# Steady-state criticality of the open Dicke model

## 1. Model and premises

Set $\hbar=k_B=1$ until Section 8. $N$ spins $1/2$ with total spin $\mathbf J$ couple to one damped boson mode $a$:

$$H=\omega a^\dagger a+\omega_0J_z+\frac{2g}{\sqrt N}(a+a^\dagger)J_x ,\tag{1}$$

$$\dot\rho=-i[H,\rho]+\kappa\,(2a\rho a^\dagger-a^\dagger a\rho-\rho a^\dagger a).\tag{2}$$

The premises are:

1. $\omega,\omega_0,g,\kappa>0$. The bath is Markovian and empty, and $\kappa$ is the decay rate of the amplitude $\langle a\rangle$.
2. $\mathbf J^2$ commutes with $H$ and $a$, so it is conserved. We take $J=N/2$.
3. $N$ is large. We expand about $a=0$, $J_z=-N/2$, and work at or below the threshold where this state loses stability.

We seek $n=\langle a^\dagger a\rangle$, the number of photons for a cavity mode or of phonons for a vibrational mode.

Use the Holstein–Primakoff representation $J_z=b^\dagger b-N/2$, $J_-=\sqrt{N-b^\dagger b}\;b$, with quadratures $a=(x+ip)/\sqrt2$ and $b=(X+iP)/\sqrt2$. For $N\to\infty$ at fixed $b^\dagger b$, and up to a constant,

$$H=\frac\omega2(x^2+p^2)+\frac{\omega_0}2(X^2+P^2)+2g\,xX .\tag{3}$$

## 2. Closed-time-path action

Slice the evolution (2) in time and insert coherent states on both sides of $\rho$. Operators to the left of $\rho$ become fields on the forward branch ($+$), those to the right fields on the backward branch ($-$). The final trace closes the path. The weight is $e^{iS}$, with

$$S=\int dt\Big[\sum_{\sigma=\pm}\sigma\,\big(ia_\sigma^*\dot a_\sigma+ib_\sigma^*\dot b_\sigma-H_\sigma\big)-i\kappa\big(2a_+a_-^*-|a_+|^2-|a_-|^2\big)\Big].$$

Split each quadrature into a classical and a quantum field, $x_\pm=x\pm x_q/2$, and likewise for $p,X,P$. Two-point averages of classical fields are then symmetrised operator averages, so

$$n=\tfrac12\big(\langle x^2\rangle+\langle p^2\rangle-1\big).$$

The damping term becomes $\kappa(p_qx-x_qp)+\frac{i\kappa}2(x_q^2+p_q^2)$. After an integration by parts,

$$\begin{aligned}S=\int dt\,\Big[&p_q(\dot x-\omega p+\kappa x)-x_q(\dot p+\omega x+\kappa p+2gX)\\&+P_q(\dot X-\omega_0P)-X_q(\dot P+\omega_0X+2gx)+\tfrac{i\kappa}2(x_q^2+p_q^2)\Big].\end{aligned}$$

The last term contributes $\exp[-\frac\kappa2\int(x_q^2+p_q^2)\,dt]$ to the weight. This equals the average of $\exp[i\int(x_q\xi_p-p_q\xi_x)\,dt]$ over real Gaussian noises of zero mean with

$$\langle\xi_j(t)\xi_k(t')\rangle=\kappa\,\delta_{jk}\,\delta(t-t').$$

The exponent is now linear in the quantum fields. Integrating over them imposes

$$\begin{aligned}\dot x&=\omega p-\kappa x+\xi_x,&\dot p&=-\omega x-\kappa p-2gX+\xi_p,\\\dot X&=\omega_0P,&\dot P&=-\omega_0X-2gx.\end{aligned}\tag{4}$$

## 3. Threshold

Define

$$s=\omega^2+\kappa^2,\qquad\epsilon=1-\frac{4g^2\omega}{\omega_0s}.$$

Noise-free solutions of (4) proportional to $e^{zt}$ require $D(z)=0$, where

$$\begin{aligned}D(z)&=[(z+\kappa)^2+\omega^2](z^2+\omega_0^2)-4g^2\omega\omega_0\\&=z^4+2\kappa z^3+(s+\omega_0^2)z^2+2\kappa\omega_0^2z+s\omega_0^2\epsilon .\end{aligned}$$

Call the coefficient of $z^k$ $h_k$. By the Routh–Hurwitz criterion, all roots have negative real part if and only if all $h_k>0$ and

$$h_1(h_3h_2-h_1)-h_3^2h_0=4\kappa^2\omega_0^2s\,(1-\epsilon)>0 .$$

This inequality holds for any $g>0$. Stability therefore reduces to $\epsilon>0$, that is $g<g_c$, with

$$\boxed{g_c=\frac12\sqrt{\frac{\omega_0(\omega^2+\kappa^2)}{\omega}}},\qquad\epsilon=1-\frac{g^2}{g_c^2}.\tag{5}$$

As $\epsilon\to0$, the last two terms of $D$ give one slow real root, $z\simeq-s\epsilon/2\kappa$. The other three tend to the roots of the cubic $D/z$ at $\epsilon=0$. They stay damped, because $h_3h_2-h_1=2\kappa s>0$. The critical dynamics is that of a single overdamped coordinate.

## 4. Distribution function and effective temperature

Let $\nu$ be the Fourier frequency, with time dependence $e^{-i\nu t}$. A probe $-\phi(t)x$ in $H$ adds $\phi$ to $\dot p$. The spin equations give $X=-2g\omega_0x/(\omega_0^2-\nu^2)$. Eliminating $p$ as well yields $x=\chi\,(\phi+\eta)$, with

$$\chi^{-1}(\nu)=\frac{(\kappa-i\nu)^2+\omega^2}{\omega}-\frac{4g^2\omega_0}{\omega_0^2-\nu^2},\qquad\eta=\xi_p+\frac{\kappa-i\nu}{\omega}\,\xi_x .\tag{6}$$

The symmetrised spectrum $C$ of $x$ and the dissipative response follow:

$$C(\nu)=|\chi|^2\,\frac{\kappa(s+\nu^2)}{\omega^2},\qquad\operatorname{Im}\chi=|\chi|^2\,\frac{2\kappa\nu}{\omega}.$$

The retarded, advanced and Keldysh functions of $x$ are $G^R=-\chi$, $G^A=-\chi^*$ and $G^K=-2iC$. Define the distribution function by $G^K=F\,(G^R-G^A)$. Then

$$F(\nu)=\frac{C}{\operatorname{Im}\chi}=\frac{\omega^2+\kappa^2+\nu^2}{2\omega\nu}.$$

In equilibrium at temperature $T$, the fluctuation–dissipation theorem gives $F=\coth(\nu/2T)$, which tends to $2T/\nu$ at low frequency. Our $F$ has the same pole:

$$\boxed{F\simeq\frac{2T_{\rm eff}}{\nu}\quad(\nu^2\ll s),\qquad T_{\rm eff}=\frac{\omega^2+\kappa^2}{4\omega}}\tag{7}$$

Slow fluctuations of $x$ thus have a nonzero temperature, independent of $g$, although the bath is empty. The full state is not thermal: at large $\nu$, $F$ grows linearly, whereas the hyperbolic cotangent tends to 1.

## 5. Occupation below threshold

Write (4) as $\dot{\mathbf r}=A\mathbf r+\boldsymbol\xi$ with $\mathbf r=(x,p,X,P)$. The stationary covariance matrix $\Sigma$ obeys

$$A\Sigma+\Sigma A^{T}+\operatorname{diag}(\kappa,\kappa,0,0)=0 .$$

The $XX$ and $PP$ entries give $\langle XP\rangle=\langle xP\rangle=0$. The $xX$, $xx$ and $xP$ entries then give

$$\omega\langle pX\rangle=\kappa\langle xX\rangle,\qquad\omega\langle xp\rangle=\kappa\big(\langle x^2\rangle-\tfrac12\big),\qquad\omega\langle pP\rangle=\omega_0\langle xX\rangle+2g\langle x^2\rangle .$$

Insert these in the $pp$, $xp$ and $pP$ entries, in that order:

$$\begin{aligned}2\omega\langle xp\rangle+2\kappa\langle p^2\rangle+4g\langle pX\rangle&=\kappa&&\Rightarrow\quad n=-\frac g\omega\langle xX\rangle,\\\omega\langle p^2\rangle-\omega\langle x^2\rangle-2\kappa\langle xp\rangle-2g\langle xX\rangle&=0&&\Rightarrow\quad\langle x^2\rangle-\tfrac12=-\frac{2g\omega}{s}\langle xX\rangle,\\\kappa\langle pP\rangle+\omega_0\langle pX\rangle+2g\langle xp\rangle&=0&&\Rightarrow\quad\langle xX\rangle=-\frac{2g}{\omega_0}\big(\langle x^2\rangle-\tfrac14\big).\end{aligned}$$

The last two combine to $\langle x^2\rangle-\frac12=(1-\epsilon)(\langle x^2\rangle-\frac14)$. Hence $\langle x^2\rangle=\frac14+\frac1{4\epsilon}$ and $\langle xX\rangle=-g/(2\omega_0\epsilon)$. Near threshold $\epsilon\simeq2(g_c-g)/g_c$, so

$$\boxed{n=\frac{g^2}{2\omega\omega_0\,\epsilon}\simeq\frac{\omega^2+\kappa^2}{16\,\omega^2}\,\frac{g_c}{g_c-g}}\tag{8}$$

The exponent $-1$ comes from the pole of $F$. At low frequency, (6) reads $\chi^{-1}\simeq s\epsilon/\omega-i\gamma\nu$ with $\gamma=2\kappa/\omega$. The slow part of the variance is

$$\int\frac{d\nu}{2\pi}\,\frac{2T_{\rm eff}}{\nu}\operatorname{Im}\chi=T_{\rm eff}\,\chi(0)=\frac1{4\epsilon},$$

which is the whole divergent term of $\langle x^2\rangle$.

## 6. Finite size at threshold

At finite $N$ the nonlinearity of the spin cuts off the divergence. By (1), the spin sees the field $(2gx\sqrt{2/N},\,0,\,\omega_0)$. The three fast modes relax in a time independent of $N$, so the spin follows the slow $x$ and stays antiparallel to this field. Its energy is

$$E(x)=-\frac N2\sqrt{\omega_0^2+\frac{8g^2x^2}{N}}=-\frac{N\omega_0}{2}-\frac{2g^2x^2}{\omega_0}+\frac{4g^4x^4}{N\omega_0^3}+O\!\left(\frac{x^6}{N^2}\right).$$

The force $-E'(x)$ replaces $-2gX$ in (4). Eliminate $p$, keep the first time derivative of $x$, and put $g=g_c$ in the quartic term:

$$\gamma\dot x=-V'(x)+\eta,\qquad V=\frac{s\epsilon}{2\omega}x^2+ux^4,\qquad u=\frac{s^2}{4N\omega^2\omega_0}.\tag{9}$$

By (6), the slow noise is white, with strength $\kappa s/\omega^2=2\gamma T_{\rm eff}$.

Power counting justifies the truncation. Take $x\sim N^{1/4}$, $t\sim N^{1/2}$ and $\epsilon\sim N^{-1/2}$.

- Every term of the equation of motion (9) is of order $N^{-1/4}$, since white noise scales as $t^{-1/2}$.
- The omitted terms are of order $N^{-3/4}$. They are $\ddot x$ (including the lag of the spin), $\dot\xi_x$, $x^5/N^2$, and a force of order $x/N$ from the finite number of quanta in the fast modes.
- In the action, $u(x_+^4-x_-^4)=4ux^3x_q+uxx_q^3$, and (9) keeps the first piece. The noise term fixes $x_q\sim t^{-1/2}$, so the time integral of the second is of order $N^{-1}$.

The probability density $W(x)$ of (9) obeys the Fokker–Planck equation $\gamma\,\partial_tW=\partial_x(V'W+T_{\rm eff}\,\partial_xW)$. Its normalisable stationary solution is

$$W\propto e^{-V/T_{\rm eff}}=\exp\!\big(-2\epsilon x^2-\epsilon_N^2x^4\big),\qquad\epsilon_N=\sqrt{\frac{s}{N\omega\omega_0}} .$$

For $\epsilon\gg\epsilon_N$ the quadratic term dominates, which is the range of (8). At $\epsilon=0$, use $\int_0^\infty y^ke^{-y^4}dy=\frac14\Gamma\big(\frac{k+1}4\big)$ to get

$$\langle x^2\rangle=\frac{\Gamma(3/4)}{\Gamma(1/4)\,\epsilon_N}.$$

By (4), the slow part of $p$ is $\kappa x/\omega$. To leading order, then, $n=s\langle x^2\rangle/2\omega^2$, and

$$\boxed{n(g_c)\simeq\frac{\Gamma(3/4)}{2\,\Gamma(1/4)}\sqrt{\frac{\omega_0(\omega^2+\kappa^2)}{\omega^3}}\;N^{1/2}}\tag{10}$$

## 7. Comparison with the ground state

Now set $\kappa=0$ and take the ground state of $H$, with occupation $n_0$. Here $g_c=\frac12\sqrt{\omega\omega_0}$ and $\epsilon=1-4g^2/\omega\omega_0$.

**Below threshold.** In the coordinates $(x/\sqrt\omega,\;X/\sqrt{\omega_0})$, (3) describes two unit masses with stiffness matrix

$$K=\begin{pmatrix}\omega^2&2g\sqrt{\omega\omega_0}\\2g\sqrt{\omega\omega_0}&\omega_0^2\end{pmatrix}.$$

Each normal mode is in its ground state, so $\langle x^2\rangle=\frac\omega2(K^{-1/2})_{11}$ and $\langle p^2\rangle=\frac1{2\omega}(K^{1/2})_{11}$. The Cayley–Hamilton theorem gives $K^{1/2}=(K+d)/\tau$, where $d=\sqrt{\det K}=\omega\omega_0\sqrt\epsilon$ and $\tau=\sqrt{\omega^2+\omega_0^2+2d}$. Therefore

$$n_0=\frac1{4\tau}\left[\frac{\omega(\omega_0^2+d)}{d}+\frac{\omega^2+d}{\omega}\right]-\frac12\;\simeq\;\frac{\omega_0}{4\sqrt{\omega^2+\omega_0^2}}\;\epsilon^{-1/2},\tag{11}$$

where the last form holds for $\epsilon\to0$. The exponent is $-1/2$, and $\langle p^2\rangle$ stays finite. Equation (8) keeps its exponent $-1$ as $\kappa\to0$, so the weakly damped steady state does not approach the ground state.

**At threshold.** Without friction, (6) gives $\chi^{-1}\simeq\omega\epsilon-M\nu^2$ near $g_c$, with mass $M=(\omega^2+\omega_0^2)/\omega\omega_0^2$. The slow coordinate is a quantum particle in the potential $V$ of (9), with $s=\omega^2$. At $\epsilon=0$, substitute $x=\ell y$ with $\ell^6=1/(2Mu)$:

$$H_{\rm slow}=-\frac{\partial_x^2}{2M}+ux^4=\frac{1}{2M\ell^2}\big(-\partial_y^2+y^4\big).$$

Thus $x\sim N^{1/6}$, and the energy scale is $N^{-1/3}$. The omitted energies are smaller: $x^2/N\sim N^{-2/3}$ from the zero-point motion of the fast mode, and $x^6/N^2$, $x^2\dot x^2/N$, $\ddot x^2\sim N^{-1}$.

Let $c=\langle y^2\rangle$ in the ground state of $-\partial_y^2+y^4$. Numerical diagonalisation gives $c=$ 0.362. To leading order $n_0=c\,\ell^2/2$, or

$$n_0(g_c)\simeq\frac c2\left[\frac{2\omega_0^3}{\omega(\omega^2+\omega_0^2)}\right]^{1/3}N^{1/3}.\tag{12}$$

Both pairs of exponents reflect the form of $F$. Its pole gives the steady state a thermal variance, while the ground state, with $F=\operatorname{sgn}\nu$, has a zero-point variance.

## 8. Illustration: a Be⁺ crystal with a damped centre-of-mass mode

Take a model crystal of $N$ ions of mass $m$, each carrying a spin $1/2$ with effective splitting $\hbar\omega_0$. Keep one vibration, the axial centre-of-mass mode of frequency $\omega_z$, and let it be damped as in (2). Each ion is displaced by

$$Z=\frac{z_0\,(a+a^\dagger)}{\sqrt N},\qquad z_0=\sqrt{\frac{\hbar}{2m\omega_z}} .$$

A uniform spin-dependent force of amplitude $f$ adds the energy $2f\cos(\omega_Lt)\,ZJ_x$. Go to the frame in which the mode rotates at $\omega_L$; the damping term of (2) is unchanged. As a further premise, drop the terms oscillating at $2\omega_L$. The result is (1), with

$$\omega=\omega_z-\omega_L,\qquad g=\frac{fz_0}{2\hbar}.$$

The ion mass is 9.012 amu. The assumed parameters are $N=$ 400, $\omega_z/2\pi=$ 1.5 MHz, $\omega/2\pi=$ 2 kHz, $\omega_0/2\pi=$ 3 kHz and $\kappa/2\pi=$ 1.5 kHz.

For this model $z_0=$ 19.3 nm. Equation (7) gives $T_{\rm eff}=\hbar s/(4\omega k_B)=$ 3.75 × 10⁻⁸ K for the slow motion in the rotating frame. The steady-state transition is rounded over $\epsilon_N=$ 0.051. In the table, each column refers to its own threshold.

The phonon number climbs more steeply towards threshold in the damped steady state than in the ground state: on logarithmic axes, (8) and (11) approach slopes $-1$ and $-1/2$ in $\epsilon$. The curves use the frequencies above, with $\kappa=0$ for the ground state and $\epsilon$ measured from each state's own $g_c$. For $N=$ 400, the slow part $s\langle x^2\rangle/2\omega^2$, averaged with $W$, bends away from the $1/\epsilon$ law around $\epsilon_N$ and levels off at the value 5.17 given by (10).

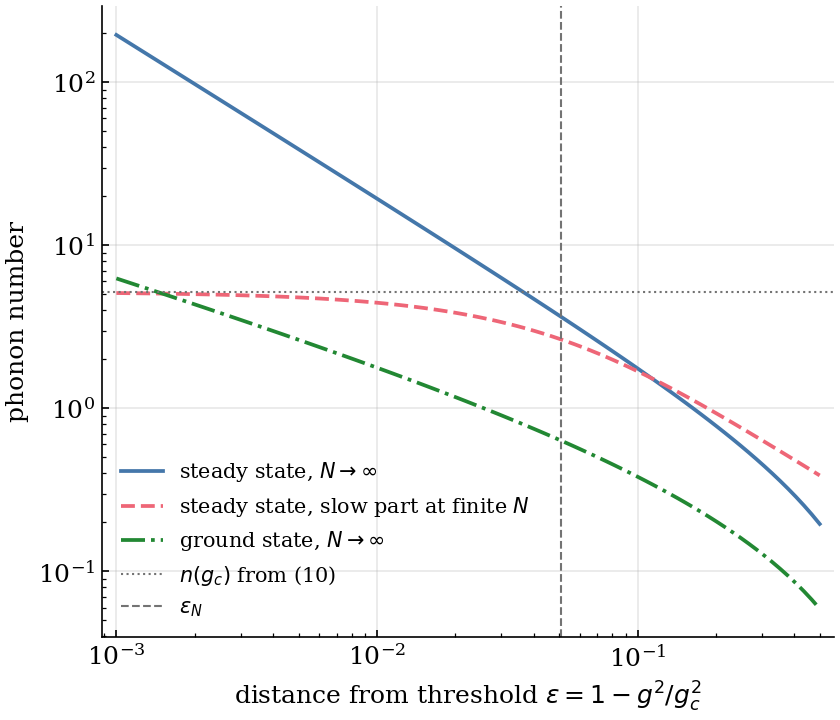

| Quantity | Damped steady state | Ground state ($\kappa=0$) |
|---|---|---|
| $g_c/2\pi$ in kHz, from (5) | 1.53 | 1.22 |
| Threshold force $2\hbar g_c/z_0$ in newtons | 1.05 × 10⁻²² | 8.39 × 10⁻²³ |
| Phonon number at $g/g_c=$ 0.9 for $N\to\infty$, from (8) and (11) | 0.833 | 0.214 |
| Divergence as $g\to g_c$ | $(g_c-g)^{-1}$ | $(g_c-g)^{-1/2}$ |
| Phonon number at $g_c$, leading term in $N$, from (10) and (12) | 5.17 | 1.70 |
| Growth with $N$ at $g_c$ | $N^{1/2}$ | $N^{1/3}$ |